# Appendix: The beat signal of frequency-modulation spectroscopy

A weakly phase-modulated laser beam has constant intensity. A sample that attenuates its sidebands unequally turns the phase modulation into an intensity beat at the modulation frequency. This appendix derives the beat, applies it to a saturated-absorption resonance, and finds the smallest absorption difference that photon shot noise allows.

## 1. Premises and conventions

1. Fields are written as complex amplitudes with time factor $e^{+i\omega t}$. The intensity is proportional to the squared modulus.
2. The probe has carrier frequency $\omega$, modulation frequency $\omega_m\ll\omega$ and modulation index $M\ll 1$. Before the sample,
$$E_{\rm in}(t)=E_0\,e^{i\omega t}e^{iM\sin\theta},\qquad \theta=\omega_m t. \tag{1}$$
3. The sample responds linearly to the probe. It multiplies the component at $\omega+j\omega_m$ by
$$T_j=e^{-\delta_j-i\varphi_j}, \tag{2}$$
where $\delta_j$ is the attenuation exponent of the field and $\varphi_j$ is the phase lag. The intensity of this component is multiplied by $e^{-2\delta_j}$.
4. The differences $\delta_{\pm1}-\delta_0$ and $\varphi_{\pm1}-\varphi_0$ are small compared with 1. The common values $\delta_0$ and $\varphi_0$ may be large.

A propagation delay adds a phase $\varphi_b+j\beta$ to component $j$. The part $\varphi_b$ is common to all components, and $j\beta$ replaces $\theta$ by $\theta-\beta$. Both are removed by the choice of the phase and time origins, so premise 4 concerns the phases that remain.

## 2. From phase modulation to an intensity beat

**Sidebands.** To first order in $M$,
$$e^{iM\sin\theta}=1+iM\sin\theta=1+\frac M2e^{i\theta}-\frac M2e^{-i\theta}. \tag{3}$$
The two sidebands have equal magnitude and opposite sign. Multiplying each component by its transmission gives the field behind the sample,
$$E_{\rm out}=E_0e^{i\omega t}\left[T_0+\frac M2\left(T_{+1}e^{i\theta}-T_{-1}e^{-i\theta}\right)\right]. \tag{4}$$

**Squared modulus.** Let $I_0$ be the intensity before the sample. The terms of zeroth and first order in $M$ are
$$\frac{I}{I_0}=|T_0|^2+M\,\mathrm{Re}\left[T_0^*T_{+1}e^{i\theta}-T_0^*T_{-1}e^{-i\theta}\right]. \tag{5}$$
From (2), $T_0^*T_{\pm1}=e^{-\delta_0-\delta_{\pm1}}e^{i(\varphi_0-\varphi_{\pm1})}$. Taking real parts and extracting $e^{-2\delta_0}$ gives
$$\frac{I}{I_0}=e^{-2\delta_0}\Big\{1+M\big[e^{\delta_0-\delta_{+1}}\cos(\theta+\varphi_0-\varphi_{+1})-e^{\delta_0-\delta_{-1}}\cos(\theta-\varphi_0+\varphi_{-1})\big]\Big\}. \tag{6}$$

**Small differences.** By premise 4, each exponential and each cosine in (6) is expanded to first order in the differences:
$$e^{\delta_0-\delta_{+1}}\cos(\theta+\varphi_0-\varphi_{+1})=(1+\delta_0-\delta_{+1})\cos\theta-(\varphi_0-\varphi_{+1})\sin\theta,$$
$$e^{\delta_0-\delta_{-1}}\cos(\theta-\varphi_0+\varphi_{-1})=(1+\delta_0-\delta_{-1})\cos\theta+(\varphi_0-\varphi_{-1})\sin\theta.$$
Subtracting the second line from the first cancels $(1+\delta_0)\cos\theta$ and leaves the beat signal:
$$\boxed{I=I_0e^{-2\delta_0}\left[1+Ma\cos\omega_mt+Mb\sin\omega_mt\right]} \tag{7}$$
$$a=\delta_{-1}-\delta_{+1},\qquad b=\varphi_{+1}+\varphi_{-1}-2\varphi_0. \tag{8}$$

The cosine part measures the difference in attenuation between the sidebands. The sine part measures the second difference of the phase. A mixer with the matching reference phase selects either part, and the total beat amplitude relative to the mean intensity is $M\sqrt{a^2+b^2}$.

**Consequences.** Without a sample all $T_j=1$, so $a=b=0$ and the beat vanishes. This holds to every order in $M$, because $|e^{iM\sin\theta}|^2=1$. Attenuation that is equal for the three components gives $a=0$. A phase that is linear in frequency gives $b=0$.

The order of the next correction in $M$ follows from a symmetry. Replacing $M$ by $-M$ in (1) is the same as replacing $\theta$ by $\theta+\pi$, which reverses the sign of $\cos\theta$ and $\sin\theta$. The coefficients of these two functions in the intensity are therefore odd in $M$, and the correction to the beat at $\omega_m$ begins at order $M^3$.

## 3. Beat signal of a saturated-absorption resonance

The result is now applied to a model atomic species in a process plasma. An unmodulated pump beam at the carrier frequency $\omega$ runs against the modulated probe. The further premises are as follows.

- The atoms have a single transition at $\omega_0$ with dipole decay rate $\gamma$. The carrier detuning is $\Delta=\omega-\omega_0$, and the detuning of component $j$ is $\Delta_j=\Delta+j\omega_m$.
- All waves have the same wavenumber $k$. An atom with velocity $v$ along the probe has the Doppler shift $u=kv$, so it sees probe component $j$ at detuning $\Delta_j-u$ and the pump at detuning $\Delta+u$.
- The distribution of $u$ is flat over a symmetric range that is wide compared with $\gamma$, $|\Delta|$ and $\omega_m$.
- The pump acts through the populations alone. To first order in its saturation parameter $s$, averaged along the path, it multiplies the population difference by
$$N(u)=1-\frac{s\,\gamma^2}{\gamma^2+(\Delta+u)^2}. \tag{9}$$
- The probe is too weak to change the populations.

**Response of one velocity class.** Let $\omega'$ be the frequency of a probe component in the frame of the atom. The dipole amplitude $p$ obeys $\dot p=(i\omega_0-\gamma)p+gE$ with a coupling constant $g$. For a field proportional to $e^{i\omega't}$ the steady solution is
$$p=\frac{gE}{\gamma+i(\omega'-\omega_0)},\qquad \omega'-\omega_0=\Delta_j-u. \tag{10}$$
The dipoles radiate a field that is proportional to $p$ and, at resonance, opposes the incident field. The logarithm of the transmitted amplitude therefore collects the sum over velocity classes,
$$\delta_j+i\varphi_j=K\int\frac{N(u)\,du}{\gamma+i(\Delta_j-u)}, \tag{11}$$
where $K>0$ contains the density, the path length and the coupling.

**Doppler background.** For $N=1$ the real part of the integral is $\int\gamma\,du/[\gamma^2+(\Delta_j-u)^2]=\pi$. The imaginary part has an integrand that is odd about $u=\Delta_j$, and it tends to zero as the symmetric range grows. The background is thus the real constant $\delta_D=\pi K$, equal for all components.

**Saturation dip.** The second term of (9) contributes $-Ks\,J$. With $w=u+\Delta$ and $y=\Delta+\Delta_j=2\Delta+j\omega_m$,
$$J=\int_{-\infty}^{\infty}\frac{\gamma^2}{\gamma^2+w^2}\,\frac{dw}{\gamma+i(y-w)}. \tag{12}$$
The integrand falls as $|w|^{-3}$, so the contour may be closed in the upper half-plane. The last factor has its pole at $w=y-i\gamma$, in the lower half-plane. The enclosed pole is $w=i\gamma$, and its residue gives
$$J=2\pi i\,\frac{\gamma^2}{2i\gamma}\,\frac{1}{2\gamma+iy}=\frac{\pi\gamma}{2\gamma+iy}. \tag{13}$$
Define the dimensionless quantities
$$x=\frac{\Delta}{\gamma},\qquad m=\frac{\omega_m}{2\gamma},\qquad \delta_s=\frac{s\,\delta_D}{2}. \tag{14}$$
Since $y/(2\gamma)=x+jm$, the exponent becomes
$$\delta_j+i\varphi_j=\delta_D-\frac{\delta_s}{1+i(x+jm)}. \tag{15}$$

In a scan of the laser, component $j$ meets the centre of the dip at $\Delta=-j\omega_m/2$. The factor one half arises because the pump moves with the carrier: the selected velocity class shifts in the direction opposite to the laser detuning as seen by the probe.

**Line shapes.** Separating (15) into real and imaginary parts gives
$$\delta_j=\delta_D-\frac{\delta_s}{1+(x+jm)^2},\qquad \varphi_j=\frac{\delta_s(x+jm)}{1+(x+jm)^2}. \tag{16}$$
Insertion in (8) yields
$$a(x)=\delta_s\left[\frac{1}{1+(x+m)^2}-\frac{1}{1+(x-m)^2}\right], \tag{17}$$
$$b(x)=\delta_s\left[\frac{x+m}{1+(x+m)^2}+\frac{x-m}{1+(x-m)^2}-\frac{2x}{1+x^2}\right]. \tag{18}$$
The additive term $\delta_D$ of (16) cancels in both, and $\delta_D$ enters through $\delta_s=s\,\delta_D/2$. Each function is odd in $x$, so both parts of the beat cross zero at the centre of the resonance.

The plot below shows $a/\delta_s$ and $b/\delta_s$ against the detuning $x$ for $m=$ 1.67, which follows from the modulation frequency and the assumed decay rate of Section 5. The cosine part has its extrema close to $x=\pm m$, where one sideband lies at the centre of the dip. The sine part crosses zero more steeply at the centre of the resonance and has its largest magnitude closer to it.

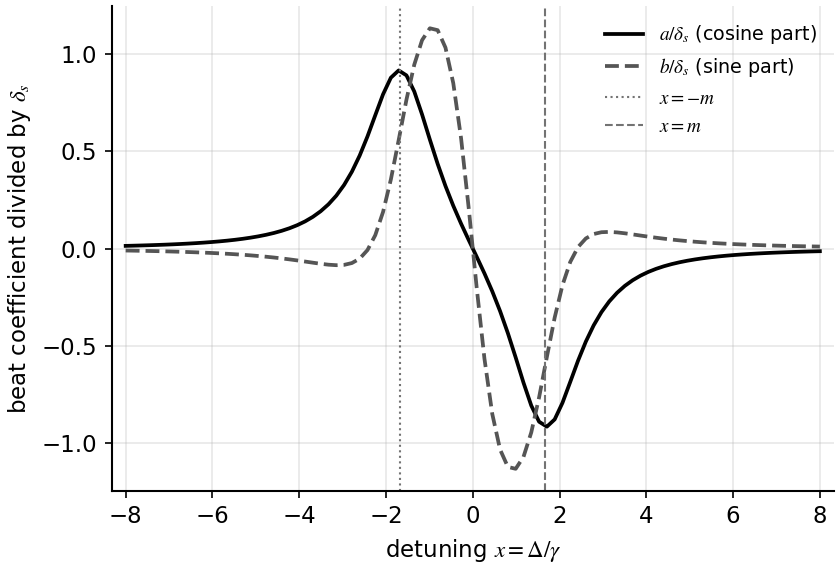

For $m\ll1$ the leading terms of the expansion in $m$ are
$$a\to-\frac{4m\,\delta_s\,x}{(1+x^2)^2},\qquad b\to\frac{2m^2\delta_s\,x(x^2-3)}{(1+x^2)^3}. \tag{19}$$
The first is proportional to the first derivative of the absorption profile, the second to the second derivative of the dispersion profile.

**Check of premise 4.** The identity
$$\frac{1}{1+iq}=\frac12+\frac12\,\frac{1-iq}{1+iq}$$
places the values of $1/(1+iq)$ for real $q$ on a circle of diameter 1. Two such values differ by at most 1 in modulus. The differences of the exponents in (15) therefore do not exceed $\delta_s$, and premise 4 is met when $\delta_s\ll1$, even if $\delta_D$ is not small.

## 4. Shot-noise limit

Let $P$ be the mean optical power that reaches the detector and $\eta$ its quantum efficiency. Detection events are taken as a Poisson process whose rate follows the intensity, and the photon energy of all components is set to $\hbar\omega$, since $\omega_m\ll\omega$. Other noise is excluded. With (7) the event rate is
$$r(t)=R\left[1+Ma\cos\theta+Mb\sin\theta\right],\qquad R=\frac{\eta P}{\hbar\omega}. \tag{20}$$

The cosine part is read out by weighting each event with the reference and averaging over a time $\tau$ that contains an integer number of modulation periods:
$$S=\frac2\tau\sum_k\cos\omega_mt_k, \tag{21}$$
where $t_k$ are the detection times in the interval.

**Mean.** The mean of the sum is the integral of the weight times the rate. Over full periods $\cos\theta$ and $\sin\theta\cos\theta$ average to zero, and $\cos^2\theta$ averages to $\tfrac12$. Hence
$$\langle S\rangle=\frac2\tau\int_0^\tau r(t)\cos\theta\,dt=RMa. \tag{22}$$

**Variance.** By Campbell's theorem for a Poisson process, the variance of the sum is the integral of the squared weight times the rate. The averages of $\cos^3\theta$ and $\sin\theta\cos^2\theta$ vanish, so
$$\mathrm{Var}\,S=\frac4{\tau^2}\int_0^\tau r(t)\cos^2\theta\,dt=\frac{2R}{\tau}. \tag{23}$$

**Detection limit.** The ratio of signal to root-mean-square noise is
$$\rho=\frac{|\langle S\rangle|}{\sqrt{\mathrm{Var}\,S}}=M|a|\sqrt{\frac{R\tau}{2}}. \tag{24}$$
The averaging window has the impulse response $1/\tau$ on an interval of length $\tau$. By Parseval's theorem its one-sided noise bandwidth is
$$B=\frac12\int_0^\tau\frac{dt}{\tau^2}=\frac1{2\tau}. \tag{25}$$
Setting $\rho=1$ and inserting $\tau=1/(2B)$ gives the smallest detectable difference of the field exponents:
$$\boxed{|a|_{\min}=\frac2M\sqrt{\frac{\hbar\omega B}{\eta P}}} \tag{26}$$

If one sideband alone is absorbed, with a small exponent $\delta$, then $|a|=\delta$ and its fractional loss of intensity is $1-e^{-2\delta}=2\delta$ to first order. The smallest detectable fractional absorption is then twice the value in (26). It scales as $\sqrt{\hbar\omega B/(\eta P)}/M$. The sine quadrature has the same limit for $|b|$, because the averages used in (22) and (23) keep their values when sine and cosine are exchanged.

## 5. Numerical illustration

The model species of Section 3 is probed at $\omega_m/2\pi=$ 10 MHz. All other parameters are assumed:

| Assumed parameter | Value |
|---|---|
| wavelength | 800 nm |
| dipole decay rate $\gamma/2\pi$ | 3 MHz |
| Doppler background $\delta_D$ | 0.1 |
| saturation parameter $s$ | 0.1 |
| modulation index $M$ | 0.1 |
| probe power before the sample | 10 µW |
| quantum efficiency $\eta$ | 0.8 |
| averaging time $\tau$ | 1 ms |

**Signal.** Equation (14) gives $m=$ 1.67 and $\delta_s=$ 0.00500. The laser is detuned by $\Delta=\omega_m/2$, that is, $\Delta/2\pi=$ 5 MHz, so that $x=m$ and the lower sideband lies at the centre of the dip. Equations (17) and (18) then give
$$a=\delta_s\left[\frac1{1+4m^2}-1\right],\qquad b=\delta_s\left[\frac{2m}{1+4m^2}-\frac{2m}{1+m^2}\right],$$
with the values $a=$ −0.00459 and $b=$ −0.00304. The negative sign of $a$ states that the lower sideband is absorbed less than the upper one. The relative amplitude of the cosine beat is $M|a|=$ 4.59 × 10⁻⁴.

A sum over the Bessel sidebands of (1) up to fourth order, with the full exponentials of (15), tests the two expansions. Its cosine coefficient differs from $Ma$ by 0.13 percent and its sine coefficient from $Mb$ by 0.025 percent.

**Noise.** The carrier exponent is $\delta_0=\delta_D-\delta_s/(1+m^2)=$ 0.0987, and the power at the detector is $P=$ 8.21 µW. The mean event rate is $R=$ 2.64 × 10¹³ s⁻¹, and the noise bandwidth is $B=$ 500 Hz. Equation (26) yields
$$|a|_{\min}=\frac2M\sqrt{\frac{\hbar\omega B}{\eta P}},$$
with the value 8.70 × 10⁻⁵. The beat of the saturation dip therefore exceeds the shot noise by the factor $\rho=|a|/|a|_{\min}=$ 52.8 in a single averaging time. These values belong to the model with its assumed parameters.